# Gate capacitors for equal voltage sharing in a stacked FET amplifier

## Model and conventions

I connect $N\ge 2$ identical field-effect transistors (FETs) in series and number them $k=1,\dots,N$ from the bottom. The source of FET 1 is grounded, the drain of FET $k$ is tied to the source of FET $k+1$, and the drain of FET $N$ drives a load resistor $R_L$. An ideal voltage source drives the gate of FET 1. Each gate with $k\ge2$ goes to ground through a capacitor $C_k$, and these capacitors are my unknowns. For the signal I treat the bias resistors and the supply choke as open circuits and the dc-blocking capacitors as short circuits, also when I take the limit $\omega\to0$.

Signals are phasors with time dependence $e^{j\omega t}$ and peak amplitudes. I write $v_k$ for the drain voltage of FET $k$, with $v_0=0$, and $v_{g,k}$ for its gate voltage, both measured from ground. The gate-source and drain-source voltages are

$$u_k=v_{g,k}-v_{k-1},\qquad d_k=v_k-v_{k-1},$$

and the drive is $u=u_1$. By equal voltage sharing I mean that all the $d_k$ are equal.

Each FET consists of a channel current $i_k=g_m u_k$, flowing from drain to source, and a gate-source capacitance $C_{gs}$. The gate-drain capacitance $C_{gd}$ is zero until Problem 6. The parameters are constants, and the model has no output conductance, series resistance, body effect, drain-source capacitance or capacitance to the substrate. I take this linear description to hold inside a window: the total drain-source voltage stays between $V_{\min}$ and $V_{\max}$, and the total channel current stays between 0 and $I_{\max}$.

## Problem 1. The load of one FET

*Find the load at which one channel delivers the largest sinusoidal power inside the window.*

**Solution.** Both amplitudes are largest when I bias the FET at the centre of the window, $V_0=(V_{\max}+V_{\min})/2$ and $I_0=I_{\max}/2$. Their limits are then

$$\hat V=\frac{V_{\max}-V_{\min}}{2},\qquad \hat I=\frac{I_{\max}}{2}.$$

Let $\varphi$ be the phase of the drain-source voltage $d$ relative to the channel current $i$. Averaged over a period, the signal power leaving the channel is $-\tfrac12|d||i|\cos\varphi$. It is largest when both amplitudes are at their limits and $\varphi=\pi$. This means $d=-R_{\rm opt}\,i$, with

$$R_{\rm opt}=\frac{\hat V}{\hat I},\qquad P_1=\frac12\hat V\hat I=\frac{\hat V^2}{2R_{\rm opt}}. \tag{1}$$

The drive that reaches this power is $\hat u=\hat I/g_m$. I define the dimensionless number

$$A=g_mR_{\rm opt},$$

which is the magnitude of the voltage gain of one FET on its optimum load, so that $\hat V=A\hat u$.

## Problem 2. What the stack requires

*Suppose that the same signal current $i$ flows through all the channels and the load. Find the impedance that each drain must see if every FET is to work as in Problem 1.*

**Solution.** I first fix the bias. Let $V_{GS0}$ be the gate-source voltage that gives the current $I_0$. With the gate of FET $k$ biased at $V_{GS0}+(k-1)V_0$, its source sits at $(k-1)V_0$. A supply of $NV_0$ then puts $V_0$ across every FET.

For the signal I require $d_k=-R_{\rm opt}\,i$ for each $k$. Adding these voltages from the bottom gives

$$v_k=-kR_{\rm opt}\,i. \tag{2}$$

FET $k$ draws the current $i$ out of whatever is connected above its drain, so the impedance it sees is $-v_k/i=kR_{\rm opt}$. For the top FET this impedance is the load. For each lower FET it is the impedance looking into the source of the next one. Calling the source input impedance of FET $k$ by the name $Z_k$, I need

$$R_L=NR_{\rm opt},\qquad Z_k=(k-1)R_{\rm opt}\quad(2\le k\le N). \tag{3}$$

At full drive the output amplitude is $N\hat V$ and the output power is $(N\hat V)^2/(2NR_{\rm opt})=NP_1$. The supply delivers $NV_0I_0$, so the ratio of output power to supply power is $\tfrac12\hat V/V_0$, independent of $N$.

## Problem 3. Looking into a source

*Find $Z_k$ for a FET whose gate goes to ground through $C_k$. Find also the fraction of the current from below that passes through its channel.*

**Solution.** The gate node touches two capacitors, and the currents leaving it through them must add to zero:

$$j\omega C_k v_{g,k}+j\omega C_{gs}\,(v_{g,k}-v_{k-1})=0.$$

The frequency cancels and leaves a capacitive divider,

$$v_{g,k}=\frac{C_{gs}}{C_{gs}+C_k}\,v_{k-1},\qquad u_k=-\frac{C_k}{C_{gs}+C_k}\,v_{k-1}.$$

Two currents arrive at the source terminal from inside the FET: $g_mu_k$ through the channel and $j\omega C_{gs}u_k$ through the gate-source capacitance. Their sum leaves the terminal and is the channel current of the FET below:

$$i_{k-1}=(g_m+j\omega C_{gs})\,u_k.$$

I define

$$f_T=\frac{g_m}{2\pi C_{gs}},\qquad x=\frac{\omega C_{gs}}{g_m}=\frac{f}{f_T},$$

where $f=\omega/2\pi$. At $f_T$ the channel current and the current in $C_{gs}$ have equal magnitudes. The current entering the source from outside is $-i_{k-1}$, so $Z_k=-v_{k-1}/i_{k-1}$. Inserting the divider ratio, I obtain

$$Z_k=\frac{R_k}{1+jx},\qquad R_k=\frac{1}{g_m}\left(1+\frac{C_{gs}}{C_k}\right),\qquad i_k=\frac{i_{k-1}}{1+jx}. \tag{4}$$

The admittance $1/Z_k$ is that of the resistor $R_k$ in parallel with the capacitance $C_{gs}C_k/(C_{gs}+C_k)$. The relative departures of $Z_k$ from $R_k$ and of $i_k$ from $i_{k-1}$ have the same magnitude,

$$\left|\frac{1}{1+jx}-1\right|=\frac{x}{\sqrt{1+x^2}}<x.$$

In the limit $f/f_T\to0$ the source therefore presents the resistance $R_k$, and all channels carry the same current, as Problem 2 supposed. Lowering $C_k$ from infinity towards zero raises $R_k$ from $1/g_m$ without bound.

## Problem 4. The gate capacitors

*For $f/f_T\to0$, choose the $C_k$ that give equal sharing, and find when such a choice exists. Compare with a stack whose upper gates are grounded for the signal.*

**Solution.** I set $R_k$ from (4) equal to the value required by (3):

$$1+\frac{C_{gs}}{C_k}=(k-1)\,g_mR_{\rm opt}.$$

Solving for the capacitor gives

$$\boxed{C_k=\frac{C_{gs}}{(k-1)\,g_mR_{\rm opt}-1}},\qquad 2\le k\le N. \tag{5}$$

The premises are the linear model, $C_{gd}=0$, the limit $f/f_T\to0$ and the load $R_L=NR_{\rm opt}$. A finite positive $C_k$ requires $(k-1)A>1$. The strictest case is $k=2$, so the whole set exists if $A>1$, which I assume from here on. The capacitors decrease going up the stack. They do not contain $N$, so adding a FET on top leaves the lower ones unchanged.

Equal channel currents mean $u_k=u$, and (2) becomes $v_k=-kAu$. The gate voltages and the gate-drain voltages follow:

$$v_{g,k}=v_{k-1}+u=-\big[(k-1)A-1\big]u,\qquad v_{g,k}-v_k=(1+A)\,u. \tag{6}$$

Each upper gate thus swings in phase with its own source. The gate-source, drain-source and gate-drain swings are each the same for every FET.

Grounding the upper gates for the signal is the limit $C_k\to\infty$, in which $R_k=1/g_m$. Then $v_k=-u$ for all $k<N$, while the same load still gives $v_N=-NAu$. The bottom FET has $d_1=-u$, any middle FET has $d_k=0$, and the top FET has $d_N=-(NA-1)u$. Since $NA-1>A$, the top FET reaches its voltage limit before the current reaches its limit, at $|u|=A\hat u/(NA-1)$. The largest power inside the window drops to

$$P_{\rm grounded}=NP_1\left(\frac{A}{NA-1}\right)^2. \tag{7}$$

## Problem 5. Three FETs at finite frequency

*Keep the capacitors (5) and the load $3R_{\rm opt}$ in a stack with $N=3$. Find the three drain-source voltages and the largest output power at any $x$.*

**Solution.** I abbreviate

$$w=\frac{1}{1+jx}=\cos\theta\;e^{-j\theta},\qquad \theta=\arctan x.$$

By (4), the channel currents are $i_k=g_mu\,w^{k-1}$ and the source impedances are $Z_k=(k-1)R_{\rm opt}\,w$. The drain voltages are

$$v_1=-i_1Z_2=-Au\,w,\qquad v_2=-i_2Z_3=-2Au\,w^2,\qquad v_3=-i_3R_L=-3Au\,w^2.$$

The last carries $w^2$ and not $w^3$ because the load is a pure resistance. The differences are $d_1=-Au\,w$, $d_2=-Au\,w(2w-1)$ and $d_3=-Au\,w^2$. The factor in $d_2$ has unit modulus,

$$2w-1=\frac{1-jx}{1+jx}=e^{-2j\theta},$$

and so

$$d_1=-Au\cos\theta\,e^{-j\theta},\qquad d_2=-Au\cos\theta\,e^{-3j\theta},\qquad d_3=-Au\cos^2\theta\,e^{-2j\theta}. \tag{8}$$

The lower two FETs have equal amplitudes at every frequency, and the amplitude of the top FET is smaller by the factor $\cos\theta=(1+x^2)^{-1/2}$. The phases differ at first order in $x$, whereas the amplitudes differ at second order.

At $|u|=\hat u$ the current of FET 1 is at its limit, and all the other amplitudes are within theirs because $\cos\theta\le1$. The largest output power is therefore

$$P=\frac{|v_3|^2}{2R_L}=3P_1\cos^4\theta=\frac{3P_1}{(1+x^2)^2}. \tag{9}$$

## Problem 6. Adding the gate-drain capacitance

*Give each FET a capacitance $C_{gd}$. In the limit $\omega\to0$, find the drain voltages for arbitrary $C_k$, and then the capacitors that give equal sharing.*

**Solution.** The gate node now touches three capacitors. After cancelling $j\omega$, its current balance reads

$$C_kv_{g,k}+C_{gs}u_k+C_{gd}\,(v_{g,k}-v_k)=0. \tag{10}$$

At the drain nodes the capacitive currents vanish as $\omega\to0$, so the channel currents are equal and $u_k=u$. I write $v_k=-a_ku$, which makes $v_{g,k}=(1-a_{k-1})u$. Equation (10) becomes

$$C_k(1-a_{k-1})+C_{gs}+C_{gd}(1-a_{k-1}+a_k)=0.$$

The load $NR_{\rm opt}$ fixes the top voltage, and I can work downwards from it:

$$a_N=NA,\qquad a_{k-1}=\frac{C_k+C_{gs}+C_{gd}\,(1+a_k)}{C_k+C_{gd}}\quad(2\le k\le N). \tag{11}$$

Through $C_{gd}$ the source voltage of a FET now depends on its drain voltage. Equal sharing means $a_k=kA$ for all $k$. Putting this into the gate balance gives

$$C_k\big[(k-1)A-1\big]=C_{gs}+(1+A)\,C_{gd}.$$

I mark the resulting capacitors with a prime:

$$C_k'=\frac{C_e}{(k-1)A-1},\qquad C_e=C_{gs}+(1+A)\,C_{gd}. \tag{12}$$

The factor $1+A$ is the ratio of the gate-drain swing to the gate-source swing in (6). Every capacitor of (5) is multiplied by the same factor $C_e/C_{gs}$, and the condition $A>1$ is unchanged. For $C_{gd}=0$ I recover (5).

## Problem 7. Equal sharing at one finite frequency

*Keep the capacitors (12) and connect a lossless inductor $L_k$ from each drain to signal ground. Choose the inductors so that $u_k=u$ and $v_k=-kAu$ solve the circuit at a given $\omega$.*

**Solution.** The gate equation (10) contains no frequency, so this state satisfies it already. At a drain node with $k<N$, the currents leaving the node add to zero:

$$g_m(u_k-u_{k+1})+j\omega C_{gd}(v_k-v_{g,k})-j\omega C_{gs}u_{k+1}+\frac{v_k}{j\omega L_k}=0. \tag{13}$$

At the top drain the balance is

$$g_mu_N+\frac{v_N}{R_L}+j\omega C_{gd}(v_N-v_{g,N})+\frac{v_N}{j\omega L_N}=0. \tag{14}$$

In the required state the two channel currents in (13) cancel. By (6), the two capacitive terms add to $-j\omega C_eu$, and the inductor term is $+jkAu/(\omega L_k)$. In (14) the load current $-NAu/(NR_{\rm opt})=-g_mu$ cancels the channel current. What remains is $-j\omega(1+A)C_{gd}u+jNAu/(\omega L_N)$. Both equations hold if

$$L_k=\frac{kA}{\omega^2C_e}\quad(k<N),\qquad L_N=\frac{NA}{\omega^2(1+A)\,C_{gd}}. \tag{15}$$

For $C_{gd}=0$ the top inductor is left out. The inductors supply the capacitive currents, so each channel again has $d_k=-R_{\rm opt}\,i_k$. At this one frequency the stack delivers $NP_1$ at full drive, with no condition on the size of $x$.

## Problem 8. A three-stack silicon-on-insulator amplifier at 28 GHz

*Design a stack of three FETs for 28 GHz in a 45 nm silicon-on-insulator process. Represent each FET by the model above, with the assumed parameters $V_{\min}$ = 0.3 V, $V_{\max}$ = 1.9 V, $I_{\max}$ = 100 mA, $g_m$ = 250 mA/V and $C_{gs}$ = 200 fF. Start with $C_{gd}=0$, and then repeat with an assumed $C_{gd}$ = 50 fF.*

**Solution.** All the numbers below rest on these assumed parameters and belong to the model.

**Load and power.** Each FET is biased at $V_0$ = 1.10 V and $I_0$ = 50 mA, so the supply is 3.30 V. The voltage amplitude per FET is $\hat V$ = 0.800 V. Equation (1) gives $R_{\rm opt}$ = 16 Ω and $P_1$ = 20 mW. The stack needs $R_L$ = 48 Ω. With equal sharing it delivers 60 mW, which is 36.4 % of the supply power, at a drive of $\hat u$ = 0.200 V.

**Capacitors without $C_{gd}$.** I find $A$ = 4, which satisfies $A>1$. The sources of FETs 2 and 3 must present 16 Ω and 32 Ω. From (5),

- $C_2$ = 66.7 fF,
- $C_3$ = 28.6 fF.

At full drive and low frequency the three drains swing by 0.800 V, 1.60 V and 2.40 V about their bias values. By (6), the two upper gates swing by 0.600 V and 1.40 V, and every gate-drain swing is 1 V.

**Frequency.** The model has $f_T$ = 199 GHz, so at 28 GHz I get $x$ = 0.141 and $\theta$ = 8.01°. According to (8), the amplitude of the top FET is 0.98 % below that of the other two, and $d_2$ lags $d_1$ by 16.0°. According to (9), the largest power is 3.8 % below $3P_1$.

**With $C_{gd}$.** If I keep the capacitors just found, the recursion (11) gives $a_3$ = 12, $a_2$ = 11.2 and $a_1$ = 7.51. The bottom FET then takes the largest share, 62.6 % of the output swing. It reaches its voltage limit first and restricts the power to $3P_1(A/a_1)^2$. To restore equal sharing I use (12), with $C_e$ = 450 fF:

- $C_2'$ = 150 fF,
- $C_3'$ = 64.3 fF.

To evaluate this choice at 28 GHz without inductors, I drop the inductor terms from (13) and (14). Together with (10) for $k=2$ and $k=3$, they form five linear equations for $v_1$, $v_2$, $v_3$, $v_{g,2}$ and $v_{g,3}$, which I solve numerically. FET 1 carries the largest current and no voltage limit is reached before its current limit, so the largest drive is still $\hat u$. For the tuned stack, (15) gives $L_1$ = 0.287 nH, $L_2$ = 0.574 nH and $L_3$ = 1.55 nH.

**Comparison.** I list the normalised swings $s_k=|d_k|/(A|u|)$, which equal 1 for equal sharing on the optimum load. The last column is the largest output power for which all three FETs stay inside the window.

| $C_{gd}$ (fF) | Upper gates | Frequency | $s_1$ | $s_2$ | $s_3$ | Power (mW) |
|---|---|---|---|---|---|---|
| 0 | grounded | $\omega\to0$ | 0.250 | 0 | 2.750 | 7.9 |
| 0 | $C_2$, $C_3$ | $\omega\to0$ | 1 | 1 | 1 | 60.0 |
| 0 | $C_2$, $C_3$ | 28 GHz | 0.990 | 0.990 | 0.981 | 57.7 |
| 50 | $C_2$, $C_3$ | $\omega\to0$ | 1.877 | 0.919 | 0.205 | 17.0 |
| 50 | $C_2'$, $C_3'$ | $\omega\to0$ | 1 | 1 | 1 | 60.0 |
| 50 | $C_2'$, $C_3'$ | 28 GHz | 0.882 | 0.871 | 0.852 | 43.6 |
| 50 | $C_2'$, $C_3'$, with drain inductors | 28 GHz | 1 | 1 | 1 | 60.0 |

For the model without gate-drain capacitance I therefore choose 66.7 fF and 28.6 fF, and obtain 57.7 mW at 28 GHz. With the assumed gate-drain capacitance I choose 150 fF and 64.3 fF and add the three inductors. Each FET then swings by 0.800 V, all three in phase, and the stack delivers 60 mW into 48 Ω.

The gate-drain capacitance $C_{gd}$ varies in the plot, which shows the swings $s_k$ from (11) for $\omega\to0$, with $A$ = 4 and the capacitors held at $C_2$ = 66.7 fF and $C_3$ = 28.6 fF. The three swings are equal at $C_{gd}=0$, but as $C_{gd}$ grows the bottom FET takes ever more of the output swing and the top FET ever less. With the capacitors (12), chosen anew for each $C_{gd}$, all three swings stay at 1.

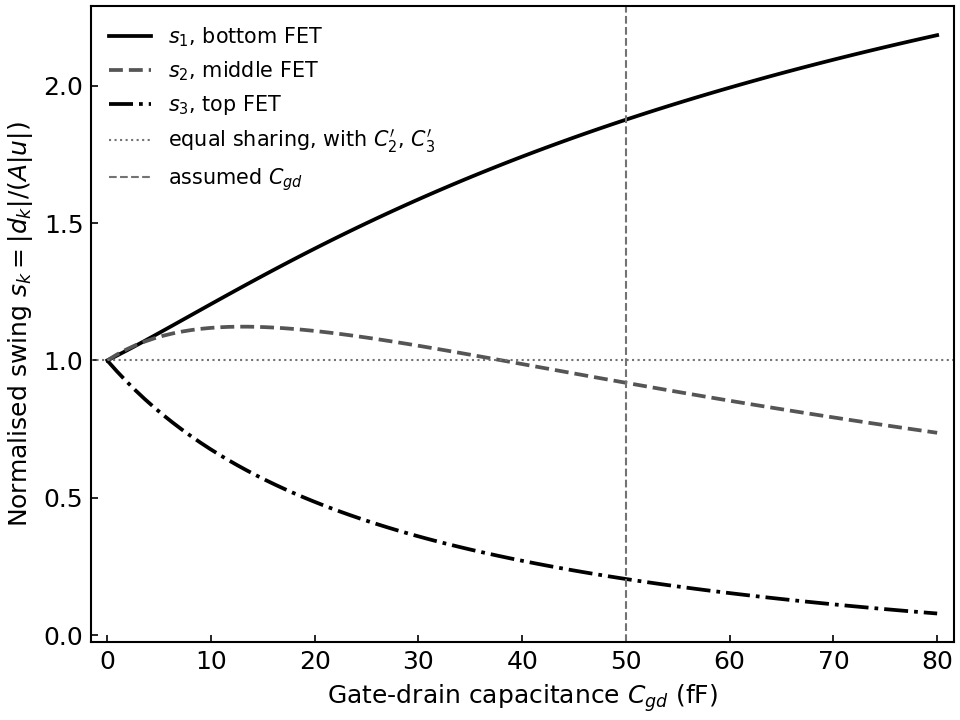

